# Office hours: the Paschen curve and its minimum

**Lecturer:** Two flat electrodes face each other across a gap $d$ filled with gas at pressure $p$. We want the smallest voltage $V$ at which a discharge sustains itself. These are the premises.

1. The field is uniform, $E=V/d$. The space charge of the few carriers present before breakdown is neglected, and so are losses at the edges.
2. The gas temperature is fixed, so $p$ stands for the gas density.
3. An electron makes on average $\alpha\,dx$ ionisations along a path $dx$ towards the anode, with
$$\frac{\alpha}{p}=A\,e^{-Bp/E},\qquad A,B>0 .$$
This form is taken to hold from the cathode surface onwards and at every $E/p$.
4. Each ionisation makes one electron and one singly charged ion. All electrons reach the anode and all ions reach the cathode.
5. An ion arriving at the cathode releases on average $\gamma>0$ electrons, with $\gamma$ constant. No other process supplies new electrons.

Throughout, $e$ is Euler's number, not the elementary charge, and $V$, $E$ and $\alpha$ are positive magnitudes.

## From one electron to a criterion

**Student:** Ionisation multiplies electrons. Why isn't any ionisation at all enough for breakdown?

**Lecturer:** Because the electrons leave at the anode. Follow one that starts at the cathode, $x=0$. The mean number $N(x)$ in its avalanche obeys
$$\frac{dN}{dx}=\alpha N,\qquad N(0)=1 .$$
Since $E$ is uniform, $\alpha$ is constant across the gap, and $N(d)=e^{\alpha d}$. Then the avalanche is over. It can have a successor if its ions release new electrons from the cathode.

**Student:** So there are $\gamma e^{\alpha d}$ new electrons.

**Lecturer:** One electron too many is counted there. The first electron came from the cathode and left no ion in the gas. The number of ions is $e^{\alpha d}-1$, so the mean number of successors is
$$M=\gamma\left(e^{\alpha d}-1\right).$$
Each successor starts at the cathode under the same conditions. Generation $n$ therefore has $M^n$ electrons on average, and the total released by the cathode is
$$1+M+M^2+\dots=\frac{1}{1-M}\qquad (M<1).$$

**Student:** For $M>1$ that fraction is negative. Doesn't this spoil the argument?

**Lecturer:** The fraction is the sum of the series for $M<1$ alone. For $M\ge 1$ the series diverges. At $M=1$ each generation replaces itself on average, and for $M>1$ the generations grow. We define breakdown by the threshold $M=1$:
$$\gamma\left(e^{\alpha d}-1\right)=1
\quad\Longrightarrow\quad
\alpha d=\ln\!\left(1+\frac1\gamma\right)\equiv L .$$
Since $\gamma>0$, we have $L>0$.

## The voltage

**Student:** The voltage has vanished from your criterion.

**Lecturer:** It sits inside $\alpha$. With $E=V/d$, premise 3 gives
$$\alpha d=A\,pd\,e^{-B\,pd/V}.$$
Set this equal to $L$, divide by $A\,pd$ and take the logarithm:
$$-\frac{B\,pd}{V}=\ln\frac{L}{A\,pd}
\quad\Longrightarrow\quad
\boxed{V=\frac{B\,pd}{\ln(A\,pd/L)}}\qquad\left(pd>\frac{L}{A}\right).$$
For fixed $A$, $B$ and $\gamma$, pressure and gap enter through their product $pd$. This function of $pd$ is the Paschen curve.

**Student:** You slipped in a condition. What if $pd$ is smaller than $L/A$?

**Lecturer:** Then the formula would return a negative number, which is no solution for a positive voltage. Go back to $\alpha d$. It rises with $V$, because the exponent $-B\,pd/V$ rises towards zero, but it stays below $A\,pd$. If $A\,pd\le L$, then $\alpha d<L$ and $M<1$ at every finite voltage. No breakdown occurs in this model. If $A\,pd>L$, the steady rise of $\alpha d$ from 0 towards $A\,pd$ crosses $L$ exactly once, so the threshold is unique.

## The minimum

**Student:** I would expect a shorter gap to need less voltage. Where does a minimum come from?

**Lecturer:** Scale the variable. Let $u=A\,pd/L$, so that $u>1$ and
$$V=\frac{BL}{A}\,\frac{u}{\ln u},\qquad
\frac{dV}{du}=\frac{BL}{A}\,\frac{\ln u-1}{(\ln u)^2}.$$
The derivative vanishes at $\ln u=1$, that is, at $u=e$.

**Student:** A vanishing derivative could also mark a maximum.

**Lecturer:** Read off the signs. For $1<u<e$ the derivative is negative, and for $u>e$ it is positive. The voltage falls all the way to $u=e$ and rises from there on, so this is the lowest point of the whole curve. Putting $u=e$ back gives
$$\boxed{(pd)_{\min}=\frac{eL}{A},\qquad V_{\min}=\frac{eBL}{A}}$$
where $(pd)_{\min}$ denotes the position of the voltage minimum. Dividing the two,
$$\frac{E}{p}=\frac{V_{\min}}{(pd)_{\min}}=B .$$

**Student:** That last result looks suspicious. The cathode enters through $\gamma$, yet $\gamma$ has dropped out of $E/p$.

**Lecturer:** Test it by a second route. At threshold $d=L/\alpha$, hence
$$V=Ed=\frac{L}{\alpha/E}.$$
The ratio $\alpha/E$ is the number of ionisations per volt that an electron crosses. The cathode fixes $L$, the number of ionisation lengths $1/\alpha$ that must fit into the gap. The lowest voltage belongs to the largest $\alpha/E$, and that is a matter for the gas. With $s=E/p$,
$$\frac{\alpha}{E}=\frac{A}{s}\,e^{-B/s},\qquad
\frac{d}{ds}\!\left(\frac{\alpha}{E}\right)=\frac{A\,(B-s)}{s^3}\,e^{-B/s}.$$
The derivative is positive for $s<B$ and negative for $s>B$. The maximum lies at $s=B$ and equals $A/(eB)$. Thus $V_{\min}=L\,eB/A$, as before.

**Student:** And this explains the two branches?

**Lecturer:** Yes. On the curve $E/p=V/(pd)=B/\ln u$, which falls as $u$ grows. Left of the minimum $E/p>B$, and right of it $E/p<B$. On both sides an electron makes fewer ionisations per volt than at $E/p=B$, so the required $L$ costs more voltage.

## A sputtering chamber

**Student:** Then put in numbers. I have argon, a copper target as cathode, and an anode 5 cm away. Surely a lower pressure makes ignition easier, because there is less gas in the way?

**Lecturer:** Let us see what the model says. For the argon I assume $A=$ 9 m⁻¹ Pa⁻¹ and $B=$ 135 V m⁻¹ Pa⁻¹, and for the copper surface I assume $\gamma=$ 0.05. The results are those of a model with these parameters, not measured properties of argon or copper.

First,
$$L=\ln(1+1/\gamma),$$
which is 3.04. The minimum then lies at

- $(pd)_{\min}=eL/A=$ 0.920 Pa m, which for this gap means a pressure of 18.4 Pa;
- $V_{\min}=eBL/A=$ 124 V, with a field $E=V_{\min}/d=$ 2480 V/m.

Now lower the pressure to 10 Pa. The product $pd$ is 0.500 Pa m, which puts you on the left branch. The boxed formula gives a breakdown voltage of 173 V, higher than at the minimum.

The breakdown voltage $V$ is plotted here against the pressure for the fixed gap of 5 cm, with $A$, $B$ and $\gamma$ as assumed above. From its minimum at 18.4 Pa it climbs gently towards higher pressures and steeply towards lower ones.

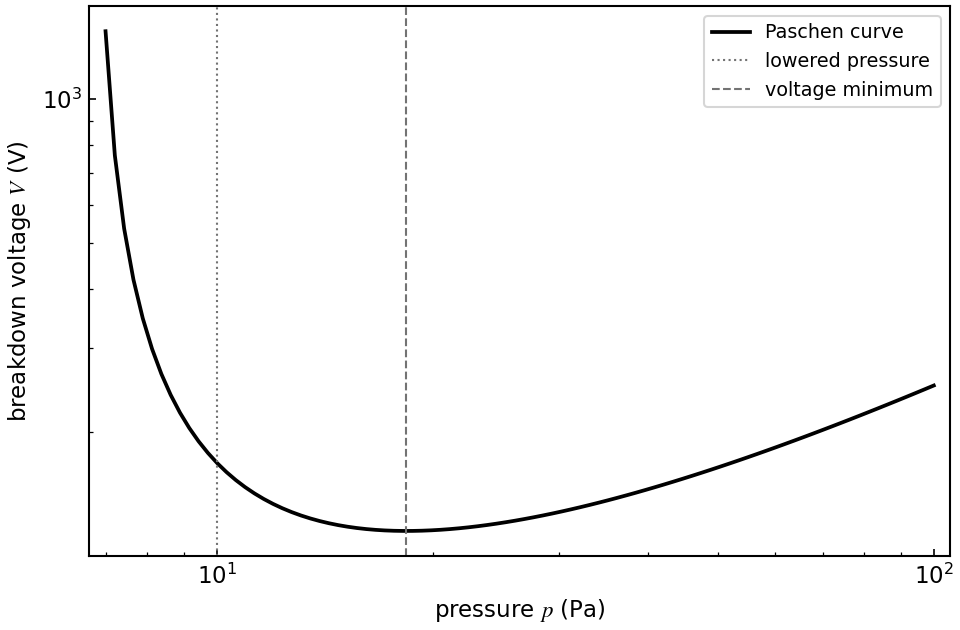

**Student:** So I go down to 5 Pa and turn the supply up further.

**Lecturer:** That will not ignite this model discharge. The limiting pressure $L/(Ad)$ is 6.77 Pa, and you are below it. Even as $V\to\infty$, $\alpha d$ rises no further than towards $A\,pd=$ 2.25, short of the required $L$. The number of successors per electron then tends to
$$M_\infty=\gamma\left(e^{A\,pd}-1\right),$$
which is 0.424. Each generation is smaller than the one before, and the discharge dies out.

**Student:** Then at that pressure I need a longer gap, not a bigger supply.

**Lecturer:** Yes, with $A$, $B$ and $\gamma$ unchanged. At 5 Pa the gap must exceed $L/(Ap)=$ 6.77 cm for a finite breakdown voltage to exist. The voltage is lowest at $d=eL/(Ap)=$ 18.4 cm, and there it is again 124 V, because $V_{\min}$ depends on $A$, $B$ and $\gamma$ alone.